# Razavy double well: levels and tunnelling splitting of a proton between two oxygen atoms

## Result

Let $\zeta>0$, let $M$ be a positive integer, and let

$$H=-\frac{d^2}{dx^2}+(\zeta\cosh 2x-M)^2 \tag{1}$$

act on square-integrable functions on the real line. Its eigenvalues are written $\lambda_0<\lambda_1<\dots$, and $\delta=\lambda_1-\lambda_0$ is the splitting of the lowest pair.

**Shape.** The potential is a double well for $M>\zeta$. It then vanishes at its two minima $\pm x_0$, where $\cosh 2x_0=M/\zeta$, and the barrier at $x=0$ has the height $(M-\zeta)^2$.

**Levels.** The $M$ lowest eigenvalues of $H$ are the eigenvalues of the symmetric tridiagonal $M\times M$ matrix $T$ with diagonal elements $T_{jj}=d_j$ for $j=0,\dots,M-1$ and off-diagonal elements $T_{j-1,j}=T_{j,j-1}=-t_j$ for $j=1,\dots,M-1$, where

$$d_j=\zeta^2+M^2-(2j-M+1)^2,\qquad t_j=2\zeta\sqrt{j(M-j)}. \tag{2}$$

The corresponding eigenfunctions have the form

$$\psi(x)=e^{-(\zeta/2)\cosh 2x}f(x), \tag{3}$$

with $f$ a finite sum of exponentials.

**Closed forms.** With $s=\sqrt{1+4\zeta^2}$, the levels and the unnormalised factors $f$ for $M=1,2,3$ are as follows.

| $M$ | $n$ | $\lambda_n$ | $f$ |
|---|---|---|---|
| 1 | 0 | $\zeta^2+1$ | $1$ |
| 2 | 0 | $\zeta^2+3-2\zeta$ | $\cosh x$ |
| 2 | 1 | $\zeta^2+3+2\zeta$ | $\sinh x$ |
| 3 | 0 | $\zeta^2+7-2s$ | $\cosh 2x+(s-1)/(2\zeta)$ |
| 3 | 1 | $\zeta^2+5$ | $\sinh 2x$ |
| 3 | 2 | $\zeta^2+7+2s$ | $\cosh 2x-(s+1)/(2\zeta)$ |

The splittings, valid for every $\zeta>0$, are therefore

$$\delta=4\zeta\quad(M=2),\qquad \delta=2\sqrt{1+4\zeta^2}-2\quad(M=3). \tag{4}$$

## Problem

A proton of mass $m$ = 1.00728 amu bridges two oxygen atoms in a model gate oxide. The oxygen atoms are held fixed at $y=\pm R/2$. The proton moves along the line through them, and its coordinate $y$ is taken to range over the whole real axis. Each oxygen atom binds it by a Morse potential, so that the total is the double-Morse potential

$$V(y)=D\left[1-e^{-a(R/2+y-r_0)}\right]^2+D\left[1-e^{-a(R/2-y-r_0)}\right]^2 . \tag{5}$$

The proton obeys the non-relativistic Schrödinger equation in this potential and is coupled to nothing else. The following parameters are assumed, and every numerical result below is a property of this model:

- the Morse range parameter is $a$ = 3 Å⁻¹;
- the equilibrium length of a single Morse bond is $r_0$ = 0.95 Å;
- the distance between the oxygen atoms is $R$ = 2.7 Å;
- the Morse depth $D$ has the value for which $\sqrt{8mD}/(\hbar a)$ = 20.

The constants needed are $\hbar^2/2m$ = 2.0750 meV Å² and $\hbar$ = 0.6582 meV ps. Energies are measured from the bottom of the wells.

**(a)** Reduce the Schrödinger equation to the form (1). Find $D$, the separation $2y_0$ of the minima and the barrier height $V_b$.

**(b)** Prove the statements (2) to (4) and the table of closed forms.

**(c)** Find the two lowest energies, their splitting $\Delta$, and the time $\tau$ in which the proton tunnels from one side to the other.

**(d)** Find the splitting for the assumed distances $R$ = 2.6, 2.8 and 2.9 Å, with $D$, $a$ and $r_0$ unchanged.

**(e)** Construct the wells with $M=2$ and $M=3$ that have the same $V_b$ and $y_0$ as the well of part (a). Evaluate their splittings from (4), and decide whether $V_b$ and $y_0$ determine the splitting of a proton.

## Answers

The well has $M$ = 20 and $\zeta$ = 12.048, with $D$ = 1.867 eV, $2y_0$ = 0.729 Å and $V_b$ = 295.2 meV. The lowest levels are $E_0$ = 134.90 meV and $E_1$ = 139.96 meV, so that $\Delta$ = 5.06 meV and $\tau$ = 0.409 ps. Between $R$ = 2.6 Å and $R$ = 2.9 Å the splitting falls from 25.7 meV to 0.0621 meV. The matched wells with $M=2$ and $M=3$ have splittings of 14.4 meV and 9.42 meV, so $V_b$ and $y_0$ do not determine $\Delta$.

## Solution

### (a) Reduction of the double-Morse potential

Define the pure number

$$b=e^{-a(R/2-r_0)} .$$

The two exponentials in (5) are then $be^{-ay}$ and $be^{ay}$. Expanding the squares and using $\cosh 2u=2\cosh^2u-1$ gives

$$\frac{V}{D}=2-4b\cosh ay+2b^2\cosh 2ay=(2b\cosh ay-1)^2+1-2b^2 .$$

The constant $D(1-2b^2)$ is taken as the zero of energy. The Schrödinger equation becomes

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dy^2}+D\,(2b\cosh ay-1)^2\,\psi=E\psi . \tag{6}$$

Put $x=ay/2$, so that $d^2/dy^2=(a^2/4)\,d^2/dx^2$. The kinetic term is then $-\varepsilon\,d^2\psi/dx^2$ with $\varepsilon=\hbar^2a^2/8m$. Division by $\varepsilon$ turns (6) into $H\psi=\lambda\psi$ with the operator (1) and

$$\varepsilon=\frac{\hbar^2a^2}{8m},\qquad M=\sqrt{\frac{D}{\varepsilon}}=\frac{\sqrt{8mD}}{\hbar a},\qquad \zeta=2bM,\qquad E=\varepsilon\lambda . \tag{7}$$

The assumption made about $D$ thus says that $M$ is the integer 20.

The reduced potential $U=(\zeta\cosh 2x-M)^2$ has the derivative

$$U'=4\zeta\sinh 2x\,(\zeta\cosh 2x-M).$$

For $M\le\zeta$ the last factor is positive at every $x\ne0$, and $U$ has a single minimum at the origin. For $M>\zeta$ that factor changes sign at $\pm x_0$, where $\cosh 2x_0=M/\zeta$. These two points are minima with $U=0$, and the origin is a maximum with $U=(M-\zeta)^2$. This proves the statement on the shape and shows that the chosen zero of energy is the bottom of the wells. In physical units,

$$y_0=\frac1a\operatorname{arcosh}\frac{M}{\zeta},\qquad V_b=\varepsilon\,(M-\zeta)^2 . \tag{8}$$

By (7), the condition $M>\zeta$ is the same as $b<1/2$, or

$$R>R_c=2r_0+\frac{2\ln2}{a}.$$

The data give $R_c$ = 2.362 Å, which is smaller than each of the four distances in the problem. For $R$ = 2.7 Å the parameters are:

- $\varepsilon$ = ¼ × (2.0750 meV Å²) × (3 Å⁻¹)² = 4.6687 meV;
- $D=M^2\varepsilon$ = 1.867 eV;
- $a(R/2-r_0)$ = 1.20, hence $b$ = 0.30119 and $\zeta=2bM$ = 12.0478;
- $\operatorname{arcosh}(M/\zeta)$ = 1.094, hence $y_0$ = 0.3645 Å;
- $V_b$ = (4.6687 meV) × (7.952)² = 295.2 meV.

### (b) Proof of the level formulas

**Removal of the exponential factor.** Write $\psi=e^{-W}f$ with $W=(\zeta/2)\cosh 2x$, as in (3). Then $W'=\zeta\sinh 2x$, $W''=2\zeta\cosh 2x$, and

$$\psi''=e^{-W}\left[f''-2W'f'+(W'^2-W'')f\right].$$

In $H\psi$ the term $\zeta^2\cosh^22x$ of the potential combines with $-W'^2=-\zeta^2\sinh^22x$ to the constant $\zeta^2$. What remains is $H\psi=e^{-W}\hat hf$, where

$$\hat hf=-f''+2\zeta\sinh 2x\;f'-2\zeta(M-1)\cosh 2x\;f+(\zeta^2+M^2)f .$$

**A finite invariant space.** Applied to an exponential, this operator gives

$$\hat h\,e^{kx}=(\zeta^2+M^2-k^2)\,e^{kx}+\zeta(k-M+1)\,e^{(k+2)x}-\zeta(k+M-1)\,e^{(k-2)x}. \tag{9}$$

The exponent changes in steps of 2. The upward step vanishes at $k=M-1$, and the downward step vanishes at $k=-(M-1)$. Because $M$ is a positive integer, these two exponents are a whole number of steps apart. The $M$ functions

$$\varphi_j=e^{(2j-M+1)x},\qquad j=0,\dots,M-1,$$

therefore span a space that $\hat h$ maps into itself. With $k=2j-M+1$, equation (9) reads

$$\hat h\varphi_j=d_j\varphi_j-2\zeta(M-1-j)\,\varphi_{j+1}-2\zeta j\,\varphi_{j-1}.$$

To make the matrix symmetric, rescale the basis to $\chi_j=\binom{M-1}{j}^{1/2}\varphi_j$. The ratio of the binomial coefficient with index $j+1$ to that with index $j$ is $(M-1-j)/(j+1)$, so

$$\hat h\chi_j=d_j\chi_j-t_{j+1}\chi_{j+1}-t_j\chi_{j-1}, \tag{10}$$

with the coefficients (2) and $t_0=t_M=0$. The matrix of $\hat h$ in this basis is $T$. Being real and symmetric, it has $M$ linearly independent eigenvectors. Each of them gives a function $f$ with $\hat hf=\lambda f$. The product $e^{-W}f$ is square-integrable, because $e^{-W}$ falls faster than any exponential of $|x|$. Every eigenvalue of $T$ is thus an eigenvalue of $H$.

**These are the lowest levels.** The potential in (1) is real and continuous, and it tends to $+\infty$ as $x\to\pm\infty$. Under these conditions the spectrum is discrete and non-degenerate, and by Sturm's oscillation theorem the eigenfunction of $\lambda_n$ has $n$ real zeros. The $M$ independent eigenfunctions just found must therefore belong to $M$ different values of $n$.

Each $f$ equals $e^{-(M-1)x}$ times a polynomial of degree at most $M-1$ in $e^{2x}$. Since $e^{2x}$ is monotonic, $f$ has at most $M-1$ real zeros, and so $n\le M-1$. The $M$ different values of $n$ are then $0,1,\dots,M-1$, which proves the statement on the levels.

**Parity.** The potential is even and the levels are non-degenerate, so each eigenfunction is even or odd. An odd one has a zero at the origin, and its other zeros come in pairs. An even one cannot vanish at the origin, since $\psi(0)=\psi'(0)=0$ would make it vanish everywhere. The level $n$ therefore has the parity $(-1)^n$.

Reflection of $x$ exchanges $\chi_j$ and $\chi_{M-1-j}$, and (2) gives $d_{M-1-j}=d_j$ and $t_{M-j}=t_j$. For even $M=2N$, take the combinations $\chi_j\pm\chi_{M-1-j}$ with $j=0,\dots,N-1$. They obey (10) unchanged, except at $j=N-1$. There the upper neighbour is the mirror image of the function itself, and its term is

$$-t_N(\chi_N\pm\chi_{N-1})=\mp t_N(\chi_{N-1}\pm\chi_N),\qquad t_N=M\zeta .$$

Hence $T$ separates into an even block $T_+$ and an odd block $T_-$. Each is the upper left $N\times N$ corner of $T$ with its last diagonal element replaced:

$$(T_\pm)_{N-1,N-1}=d_{N-1}\mp M\zeta . \tag{11}$$

Let $p_j(\lambda)$ be the determinant of the upper left $j\times j$ corner of $\lambda-T$. Expansion along the last row gives $p_0=1$, $p_1=\lambda-d_0$ and

$$p_{j+1}=(\lambda-d_j)\,p_j-t_j^2\,p_{j-1}.$$

The same expansion applied to $\lambda-T_\pm$ gives the level conditions

$$p_N(\lambda)\pm M\zeta\,p_{N-1}(\lambda)=0 . \tag{12}$$

The lowest root with the upper sign is $\lambda_0$, and the lowest root with the lower sign is $\lambda_1$. By (11) the traces of the two blocks differ by $2M\zeta$. The splittings of the $N$ even–odd pairs therefore obey the sum rule

$$\sum_{r=0}^{N-1}(\lambda_{2r+1}-\lambda_{2r})=2M\zeta . \tag{13}$$

**The case $M=1$.** The invariant space consists of the constants, and $\lambda_0=d_0=\zeta^2+1$. This exceeds the central value $(1-\zeta)^2$ of the potential by $2\zeta$, so the level lies above the barrier whenever there is one.

**The case $M=2$.** Equation (9) gives $\hat he^{\pm x}=(\zeta^2+3)e^{\pm x}-2\zeta e^{\mp x}$. The sum and the difference of these two relations are

$$\hat h\cosh x=(\zeta^2+3-2\zeta)\cosh x,\qquad \hat h\sinh x=(\zeta^2+3+2\zeta)\sinh x .$$

The splitting is $\delta=4\zeta$, which is also the sum rule (13) with its single term. The barrier top lies above the odd level by $(2-\zeta)^2-\lambda_1=1-6\zeta$. Both levels are thus below the barrier for $\zeta<1/6$.

**The case $M=3$.** Equation (9) gives

$$\hat h\,1=\zeta^2+9-4\zeta\cosh 2x,\qquad \hat he^{\pm2x}=(\zeta^2+5)e^{\pm2x}-4\zeta .$$

The constant cancels in the odd combination, so $\sinh 2x$ has the eigenvalue $\zeta^2+5$. For an even function $f=\cosh 2x+c$, comparison of the coefficients of $\cosh 2x$ and of $1$ in $\hat hf=\lambda f$ gives

$$\lambda=\zeta^2+5-4\zeta c,\qquad \lambda c=(\zeta^2+9)\,c-4\zeta .$$

Eliminating $\lambda$ leaves $\zeta c^2+c-\zeta=0$, with the roots $c=(-1\pm s)/(2\zeta)$. The eigenvalues are $\lambda=\zeta^2+7\mp2s$, and the lowest splitting is $\delta=2s-2$. This completes the table and proves (4). Here $(3-\zeta)^2-\lambda_1=4-6\zeta$, so the lowest pair is below the barrier for $\zeta<2/3$.

### (c) Levels, splitting and tunnelling time

For $M$ = 20 the blocks have the size $N=10$. With $\zeta$ = 12.0478, equation (2) gives these dimensionless elements.

| $j$ | $d_j$ | $t_{j+1}$ |
|---|---|---|
| 0 | 184.149 | 105.030 |
| 1 | 256.149 | 144.573 |
| 2 | 320.149 | 172.077 |
| 3 | 376.149 | 192.764 |
| 4 | 424.149 | 208.673 |
| 5 | 464.149 | 220.839 |
| 6 | 496.149 | 229.857 |
| 7 | 520.149 | 236.087 |
| 8 | 536.149 | 239.748 |
| 9 | 544.149 | 240.955 |

The last entry is $t_N=M\zeta$. By (11), the last diagonal element is 303.193 in the even block and 785.104 in the odd block. The two lowest eigenvalues of each block, which are roots of (12), give the four lowest levels $E_n=\varepsilon\lambda_n$.

| $n$ | parity | $\lambda_n$ | $E_n$ (meV) |
|---|---|---|---|
| 0 | even | 28.894 | 134.90 |
| 1 | odd | 29.977 | 139.96 |
| 2 | even | 67.878 | 316.90 |
| 3 | odd | 85.405 | 398.73 |

The ten odd eigenvalues add up to 4362.44 and the ten even ones to 3880.53. The difference agrees with the value $2M\zeta$ = 481.91 required by (13).

Both $E_0$ and $E_1$ are below $V_b$ = 295.2 meV. The centre of the bridge is therefore classically forbidden in both states, and their separation is a tunnelling splitting:

$\Delta=\varepsilon\delta$ = (4.6687 meV) × 1.084 = **5.06 meV**.

The gap $E_2-E_1$ to the next level is 35 times as large.

To find the tunnelling time, take $\psi_0$ and $\psi_1$ real, normalised and positive for $y>0$. This choice is possible because $\psi_0$ has no zero and $\psi_1$ has its single zero at the origin. In the state $(\psi_0+\psi_1)/\sqrt2$ the two functions add for $y>0$ and subtract for $y<0$, so the proton is more likely to be found on the right. This state evolves as

$$\Psi(y,t)=\frac{e^{-iE_0t/\hbar}}{\sqrt2}\left[\psi_0(y)+e^{-i\Delta t/\hbar}\,\psi_1(y)\right].$$

When $\Delta t/\hbar=\pi$, the bracket is $\psi_0(y)-\psi_1(y)=\psi_0(-y)+\psi_1(-y)$, the mirror image of the initial one. The tunnelling time, defined as the time of this first reflection, is

$\tau=\pi\hbar/\Delta$ = π × (0.6582 meV ps)/(5.059 meV) = **0.409 ps**.

### (d) Dependence on the oxygen distance

According to (7), neither $\varepsilon$ nor $M$ contains $R$. A change of the distance leaves $M$ an integer and acts through $\zeta=2Me^{-a(R/2-r_0)}$. Since each of the four distances exceeds $R_c$, equations (2), (8) and (11) apply to all four and give the following values.

| $R$ (Å) | $\zeta$ | $2y_0$ (Å) | $V_b$ (meV) | $E_1$ (meV) | $\Delta$ (meV) |
|---|---|---|---|---|---|
| 2.6 | 13.998 | 0.597 | 168.2 | 130.1 | 25.7 |
| 2.7 | 12.048 | 0.729 | 295.2 | 140.0 | 5.06 |
| 2.8 | 10.370 | 0.850 | 433.0 | 151.1 | 0.635 |
| 2.9 | 8.925 | 0.964 | 572.6 | 159.7 | 0.0621 |

In each row the lowest pair lies below the barrier. Increasing $R$ lowers $\zeta$, which by (8) both raises the barrier and moves the minima apart. Over the range of the table, an increase of 0.30 Å, the splitting falls by a factor of 413.

### (e) Wells with the same barrier and the same minima

The two relations (8) can be combined so that $a$ drops out. Since $\sqrt{2m\varepsilon}=\hbar a/2$,

$$\gamma\equiv\frac{2y_0\sqrt{2mV_b}}{\hbar}=(M-\zeta)\operatorname{arcosh}\frac{M}{\zeta}. \tag{14}$$

At fixed $M$, both factors on the right are positive and decrease as $\zeta$ runs from $0$ to $M$, and their product falls from infinity to zero. For each $M$ there is consequently one $\zeta$ that reproduces a given $\gamma$. The remaining parameters of the potential in (6) follow from (7) and (8):

$$a=\frac{1}{y_0}\operatorname{arcosh}\frac M\zeta,\qquad \varepsilon=\frac{\hbar^2a^2}{8m},\qquad D=M^2\varepsilon,\qquad b=\frac{\zeta}{2M}.$$

The well of part (a) has $\gamma$ = 8.697. Solving (14) with this value for $M=2$ and $M=3$ gives the first two columns below, in which the energies come from the closed forms. The third column repeats the well of parts (a) and (c).

| | $M=2$ | $M=3$ | $M$ = 20 |
|---|---|---|---|
| $\zeta$ | 0.04661 | 0.2527 | 12.05 |
| $a$ (Å⁻¹) | 12.21 | 8.684 | 3 |
| $\varepsilon$ (meV) | 77.37 | 39.12 | 4.669 |
| $D$ (eV) | 0.309 | 0.352 | 1.87 |
| $E_0$ (meV) | 225.1 | 188.7 | 134.9 |
| $E_1$ (meV) | 239.5 | 198.1 | 140.0 |

The values of $\zeta$ satisfy $\zeta<1/6$ for $M=2$ and $\zeta<2/3$ for $M=3$, so both pairs lie below the common barrier. Equation (4) gives their tunnelling splittings.

For $M=2$: $\Delta=4\zeta\varepsilon$ = 4 × 0.04661 × (77.37 meV) = **14.4 meV**.

For $M=3$: $\Delta=2(s-1)\,\varepsilon$ = 2 × 0.1204 × (39.12 meV) = **9.42 meV**.

These are 2.85 and 1.86 times the splitting found in part (c). The three wells hold the same particle and share the barrier height 295.2 meV and the separation 0.729 Å of the minima. Those two quantities therefore do not determine the tunnelling splitting in a double-Morse potential: at fixed $V_b$ and $y_0$ it still depends on $M=\sqrt{8mD}/(\hbar a)$.

Compared with the well with $M$ = 20 at fixed $D$, $a$ and $r_0$, the wells with $M=2$ and $M=3$ have the larger splitting at every distance from $R$ = 2.6 Å to 2.9 Å, when they are matched to its $V_b$ and $y_0$ through (14) at each $R$. On the logarithmic scale of the plot all three splittings fall steeply as the barrier grows and the minima move apart. The curves also spread out, so the higher and wider the barrier, the larger the factor by which wells with the same $V_b$ and $y_0$ differ in $\Delta$.

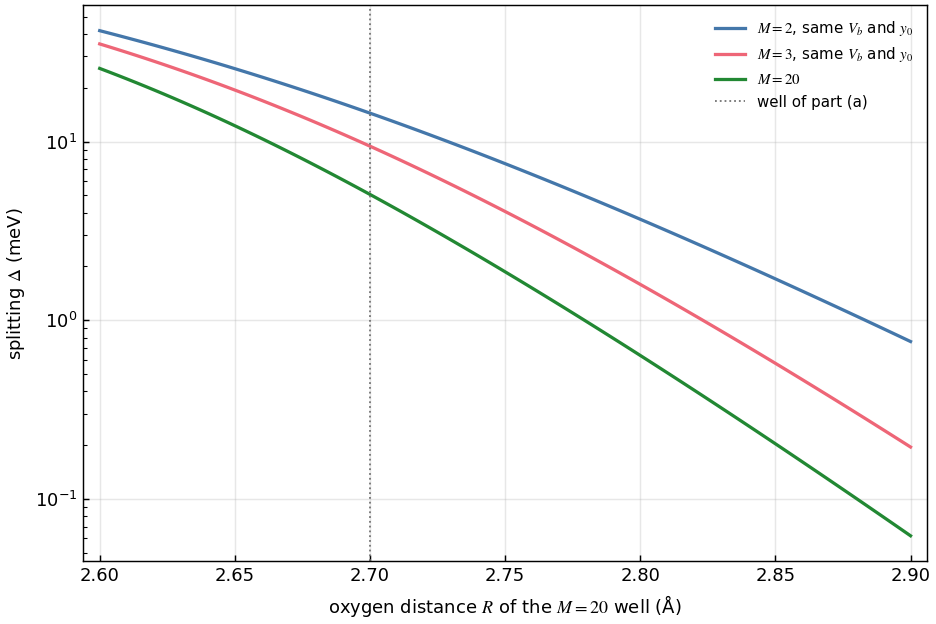

